# Why does the dangling-bond floor after a hydrogen anneal scale as $1/[\mathrm{H_2}]$ and not as $1/\sqrt{[\mathrm{H_2}]}$?

## Question

I am modelling a high-pressure hydrogen anneal of a HfO₂ gate stack at 450 °C and 20 atm. A bare dangling bond P at the silicon interface is passivated at the rate $a=k_f[\mathrm{H_2}]$, and a passivated bond PH dissociates thermally at the rate $d$. Starting from $u_0$, the bare fraction is

$$u(t)=u_*+(u_0-u_*)\,e^{-(a+d)t},\qquad u_*=\frac{d}{a+d}.$$

With $k_f=k_{f0}\,e^{-E_f/k_BT}$, $d=d_0\,e^{-E_d/k_BT}$ and $a\gg d$, the floor is

$$u_*\simeq\frac da\propto\frac{e^{-(E_d-E_f)/k_BT}}{[\mathrm{H_2}]}.$$

But the law of mass action for $\mathrm P+\tfrac12\mathrm{H_2}\rightleftharpoons\mathrm{PH}$ makes the ratio of bare to passivated bonds proportional to $[\mathrm{H_2}]^{-1/2}$. Which assumption produces the difference? What is the first correction when it is dropped, and how large is it in this anneal?

## Answer

The assumption is that **the concentration of free atomic hydrogen at the interface is zero**. Both reactions of your model release a hydrogen atom, and your rate equation lets neither run backwards. In the model stack with assumed parameters given below, restoring the reverse reactions raises the floor by 20 % if the gate absorbs the atoms, and by a factor of 2650 if the gate is in equilibrium with the gas.

### Where the assumption enters

Take $N$ identical, independent bonds per unit area at a uniform temperature $T$. Let $c=[\mathrm{H_2}]$ be the concentration of dissolved molecules at the interface, held constant from $t=0$. Let $h$ be the concentration of free H atoms there, and let every bond see the same average value of $h$. Both species are dilute, so the rates follow mass action.

Written with all their products, the two reactions are

$$\mathrm{P+H_2}\;\underset{k_r}{\overset{k_f}{\rightleftharpoons}}\;\mathrm{PH+H},\qquad\qquad \mathrm{PH}\;\underset{k_c}{\overset{d}{\rightleftharpoons}}\;\mathrm{P+H}.$$

The constant $k_r$ describes stripping, in which a free atom removes the hydrogen from a passivated bond. The constant $k_c$ describes capture of a free atom by a bare bond. Like $k_f$, both have the dimension of volume per time. The net forward rates per site, and the resulting rate equation, are

$$J_1=au-k_rh(1-u),\qquad J_2=d(1-u)-k_chu,\qquad \frac{du}{dt}=J_2-J_1. \tag{1}$$

**Setting $h=0$ in (1) is the step in question.** It gives $du/dt=d-(a+d)u$, whose solution is your $u(t)$. At the floor of that solution the two rates are equal but do not vanish:

$$J_1=J_2=\frac{ad}{a+d}.$$

Each bond keeps cycling between P and PH, and the net effect of one cycle is $\mathrm{H_2}\to2\,\mathrm H$. Your floor is therefore a steady state that needs a sink for hydrogen atoms. It is not an equilibrium, so the equilibrium law of mass action does not have to hold for it.

### The equilibrium for comparison

In equilibrium, detailed balance requires $J_1=0$ and $J_2=0$ separately. These conditions read $u/(1-u)=k_rh/a$ and $u/(1-u)=d/(k_ch)$. Equating the right-hand sides fixes $h$, and multiplying them fixes $u$:

$$h_{\rm eq}=\sqrt{\frac{ad}{k_rk_c}},\qquad \frac{u_{\rm eq}}{1-u_{\rm eq}}=\sqrt{\frac{k_rd}{k_ca}}=G\,\frac da,\qquad G\equiv\sqrt{\frac{k_ra}{k_cd}}. \tag{2}$$

Since $a\propto c$, this is the $c^{-1/2}$ law that you expected. If $k_r$ and $k_c$ have Arrhenius forms with barriers $E_r$ and $E_c$, the activation energy of this ratio at fixed $c$ is $\tfrac12(E_d-E_f+E_r-E_c)$.

The number $G$ is the factor by which the equilibrium ratio of bare to passivated bonds differs from your ratio $d/a$. It also equals $k_rh_{\rm eq}/d$, the rate of stripping divided by the rate of thermal dissociation in equilibrium.

### Dropping the assumption

To determine $h$ we need a balance for the atoms. Treat the dielectric as one uniform layer of thickness $L$, in which atoms diffuse with coefficient $D$ and do not react. No atoms enter the silicon, and the gate holds their concentration at the far face at a value $h_g$.

If $L^2/D$ is short compared with the time on which $u$ changes, the concentration profile is linear. The flux away from the interface is then $s(h-h_g)$, where $s=D/L$ is an escape velocity. Each forward reaction releases one atom, so

$$s\,(h-h_g)=N\,(J_1+J_2). \tag{3}$$

Define two dimensionless numbers that compare reaction with escape,

$$\eta_r=\frac{Nk_r}{s},\qquad \eta_c=\frac{Nk_c}{s}.$$

Equation (3) is linear in $h$, with the solution

$$h=\frac{h_g+(N/s)\,[au+d(1-u)]}{1+\eta_r(1-u)+\eta_cu}.$$

Insert this into (1), written as $du/dt=d(1-u)-au+h\,[k_r(1-u)-k_cu]$, and bring the terms over the common denominator:

$$\frac{du}{dt}=\frac{d(1-u)\,[1+2\eta_r(1-u)]-au\,[1+2\eta_cu]+h_g\,[k_r(1-u)-k_cu]}{1+\eta_r(1-u)+\eta_cu}. \tag{4}$$

The numerator is positive at $u=0$, negative at $u=1$, and decreases monotonically in between. There is thus a single steady state $u_\infty$, and it is stable. Three limits connect it with the results above.

- For $s\to\infty$ and $h_g=0$, equation (4) is your rate equation. The assumption $h=0$ thus has two parts: fast escape, and a gate that returns no atoms.
- For $s\to0$, the terms containing $\eta_r$ and $\eta_c$ dominate the numerator. The steady state obeys $k_rd(1-u)^2=k_cau^2$, so a sealed interface reaches the equilibrium (2).
- For $h_g=h_{\rm eq}$, the values $h=h_{\rm eq}$ and $u=u_{\rm eq}$ satisfy both (1) and (3). The floor is then the equilibrium one for any $s$.

### The first correction

For a given steady value of $h$, equation (1) yields

$$u_\infty=\frac{d+k_rh}{a+d+(k_r+k_c)h}=u_*\left[1+\frac{k_ra-k_cd}{d\,(a+d)}\,h+O(h^2)\right].$$

Count $1/s$ and $h_g$ as small quantities of first order. In (3) we may then use the uncorrected rates $J_1=J_2=ad/(a+d)$, which gives

$$h\simeq h_g+\frac{2N}{s}\,\frac{ad}{a+d}.$$

Combining the two expressions gives the first correction:

$$\frac{u_\infty-u_*}{u_*}\simeq\frac{k_ra-k_cd}{d\,(a+d)}\left[h_g+\frac{2N}{s}\,\frac{ad}{a+d}\right]. \tag{5}$$

Because $k_ra-k_cd=k_ra\,(1-G^{-2})$, free atoms raise the floor when $G>1$ and lower it when $G<1$. For $a\gg d$ and $G\gg1$, and with the state of the gate described by $x=h_g/h_{\rm eq}$, equation (5) becomes

$$\boxed{\,u_\infty\simeq\frac da\,\bigl(1+2\eta_r+Gx\bigr)\,},\qquad \eta_r=\frac{Nk_rL}{D}. \tag{6}$$

This form also holds when the correction is large. Under the conditions $u\ll1$, $\eta_cu\ll1$ and $k_ch_g\ll a$, which do not require $\eta_r$ or $Gx$ to be small, equation (4) reduces to

$$(1+\eta_r)\,\frac{du}{dt}=d\,(1+2\eta_r+Gx)-au. \tag{7}$$

Its steady state is (6). The final approach to the floor is still exponential, but the time constant grows from $1/a$ to $(1+\eta_r)/a$.

The factor 2 in (6) can be checked by counting. Take $x=0$ and an interface that is almost fully passivated. A free atom either escapes or strips a bond, and the probability of stripping is $q=Nk_r/(s+Nk_r)=\eta_r/(1+\eta_r)$. A stripped bond is repassivated by a molecule, which releases a new atom with the same two options. One atom therefore opens, on average,

$$q+q^2+q^3+\dots=\frac{q}{1-q}=\eta_r$$

bonds. Each thermal dissociation starts two such chains, one when the bond breaks and one when it is repassivated. Bonds are thus opened at the rate $d(1+2\eta_r)$ per site, and each stays open for a mean time $1/a$, which reproduces (6).

### Size of the correction in your anneal

Represent the HfO₂ stack, including its interfacial layer, by the uniform dielectric above. Treat the gas at pressure $p$ as ideal, and write the dissolved concentration as $c=Kp/k_BT$ with a partition ratio $K$. **All parameters in the following table are assumed**, so the results belong to this model and are not data for HfO₂.

| Assumed parameter | Value |
|---|---|
| Partition ratio $K$ | 0.03 |
| Passivation prefactor $k_{f0}$ | 10⁻⁷ cm³/s |
| Passivation barrier $E_f$ | 1.6 eV |
| Dissociation prefactor $d_0$ | 10¹³ s⁻¹ |
| Dissociation barrier $E_d$ | 2.8 eV |
| Stripping constant $k_r$ at the anneal temperature | 5 × 10⁻¹³ cm³/s |
| Capture constant $k_c$ at the anneal temperature | 10⁻¹² cm³/s |
| Diffusion coefficient $D$ at the anneal temperature | 10⁻⁵ cm²/s |
| Bond density $N$ | 5 × 10¹² cm⁻² |
| Dielectric thickness $L$ | 4 nm |

At 450 °C the thermal energy is 62.3 meV, and at 20 atm the dissolved concentration is 6.09 × 10¹⁸ cm⁻³. The two rates are $a$ = 4.30 s⁻¹ and $d$ = 3.06 × 10⁻⁷ s⁻¹. Your formula then gives $u_*$ = 7.12 × 10⁻⁸, or 3.56 × 10⁵ bare bonds per cm².

The escape velocity is $s$ = 25 cm/s, so that $\eta_r$ = 0.10 and $\eta_c$ = 0.20. The diffusion time $L^2/D$ = 16 ns is far shorter than $1/a$ = 0.232 s, as (3) requires. Equation (2) gives $G$ = 2650 and $h_{\rm eq}$ = 1.62 × 10⁹ cm⁻³. For $0\le x\le1$, the quantities $u_\infty$, $\eta_cu_\infty$ and $k_ch_g/a$ are all below $10^{-3}$, so the conditions of (7) are met near the floor.

**A gate that absorbs every arriving atom** has $x=0$. The atoms released at the interface then maintain a steady concentration $h$ = 1.23 × 10⁵ cm⁻³. This is to be compared with $d/k_r$ = 6.13 × 10⁵ cm⁻³, the concentration at which stripping is as fast as thermal dissociation. The floor rises by $2\eta_r$, or 20 %, and the final time constant becomes 0.256 s. Integrating (4) from $u_0=1$ brings $u$ down to twice its floor in 4.09 s, against 3.82 s for your solution and its own floor.

**A gate that returns atoms** adds the term $Gx$. The table compares (6) with the numerical root of (4), found without expansion.

| $x=h_g/h_{\rm eq}$ | $u_\infty/u_*$ from (6) | $u_\infty/u_*$ from (4) | $Nu_\infty$ from (4), in cm⁻² |
|---|---|---|---|
| 0 | 1.20 | 1.20 | 4.27 × 10⁵ |
| 0.0001 | 1.47 | 1.47 | 5.21 × 10⁵ |
| 0.001 | 3.85 | 3.85 | 1.37 × 10⁶ |
| 0.01 | 27.7 | 27.7 | 9.86 × 10⁶ |
| 1 | 2650 | 2650 | 9.43 × 10⁸ |

The two calculations agree to within one part in a thousand in every row. The gate term overtakes the escape term at $x=2\eta_r/G$ = 7.5 × 10⁻⁵, and it equals the whole uncorrected floor at $x=1/G$ = 3.8 × 10⁻⁴. The last row describes a gate that splits and recombines hydrogen fast enough to stay in equilibrium with the gas, and its floor is $u_{\rm eq}$ = 1.89 × 10⁻⁴.

### What happens to the pressure law

Take $K$, $s$ and the rate constants to be independent of pressure. Then $\eta_r$ does not depend on $c$, so for $x=0$ the correction (6) changes the prefactor of your $1/c$ law and leaves its exponent alone.

To see where the exponent changes, keep $x=0$ and $u\ll1$ but allow $\eta_cu$ to have any size. The steady state of (4) obeys $au(1+2\eta_cu)=d(1+2\eta_r)$, whose positive root is

$$u_\infty=\frac da\,\frac{2(1+2\eta_r)}{1+\sqrt{1+Z}},\qquad Z=8\eta_c(1+2\eta_r)\,\frac da.$$

Since $Z\propto1/c$, the local pressure exponent is

$$-\frac{\partial\ln u_\infty}{\partial\ln c}=\frac12\left(1+\frac{1}{\sqrt{1+Z}}\right).$$

It runs from 1 at $Z\ll1$ to $\tfrac12$ at $Z\gg1$, joining the two laws in your question. The model stack has $Z$ = 1.4 × 10⁻⁷. For $\eta_r\gg1$ we have $Z\simeq16\eta_r^2/G^2$, so reaching $Z=1$ would take $\eta_r\simeq G/4$, or an escape velocity smaller by a factor of 6600.

The gate term changes the exponent even when escape is fast. At fixed $x$ it contributes $Gxd/a\propto c^{-1/2}$ to the floor, and it dominates once $Gx\gg1+2\eta_r$. In the model, raising the pressure from 1 atm to 20 atm lowers the floor by a factor of 20.0 with the absorbing gate, and by a factor of 4.47 with the equilibrated gate.

The gate term in (6) carries the floor from one pressure law to the other, as the plot of $u_\infty$ against $p$ shows for the model stack at 450 °C and several fixed values of $x$. With the absorbing gate the floor runs parallel to your $u_*$, with slope $-1$ on the logarithmic axes and only 20 % above it, while the equilibrium floor (2) lies far higher and has slope $-\tfrac12$. The curve for $x$ = 0.001 bends from the first slope toward the second around 4.1 atm, where $Gx=1+2\eta_r$.

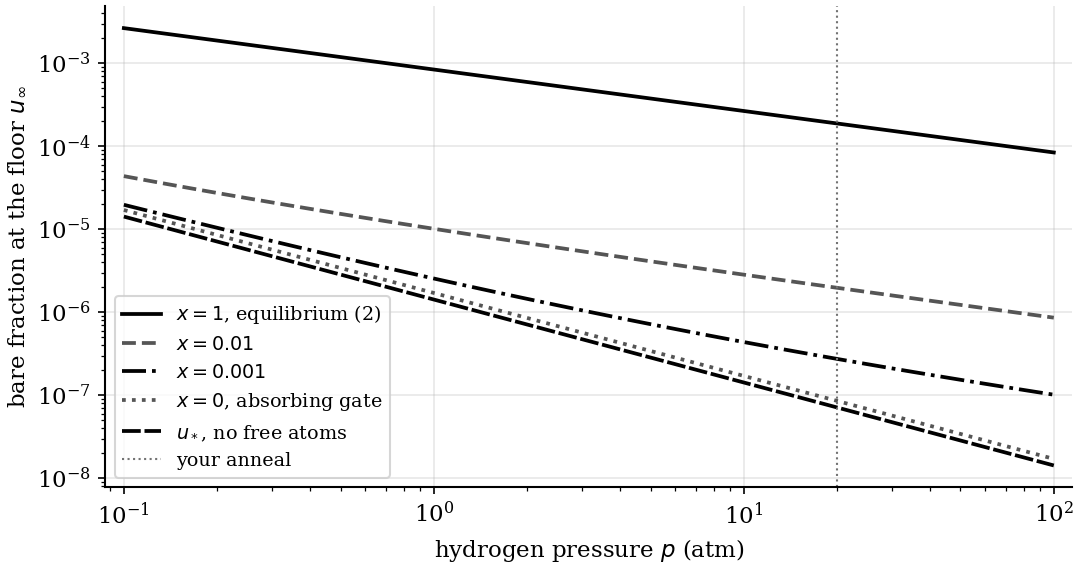

For $a\gg d$ and $G\gg1$, your floor $d/a$ therefore holds when $2Nk_rL/D\ll1$ and $h_g\ll d/k_r$. In the model stack the first of these quantities is 0.20, and the second condition requires the gate to keep atomic hydrogen well below 3.8 × 10⁻⁴ of its equilibrium concentration.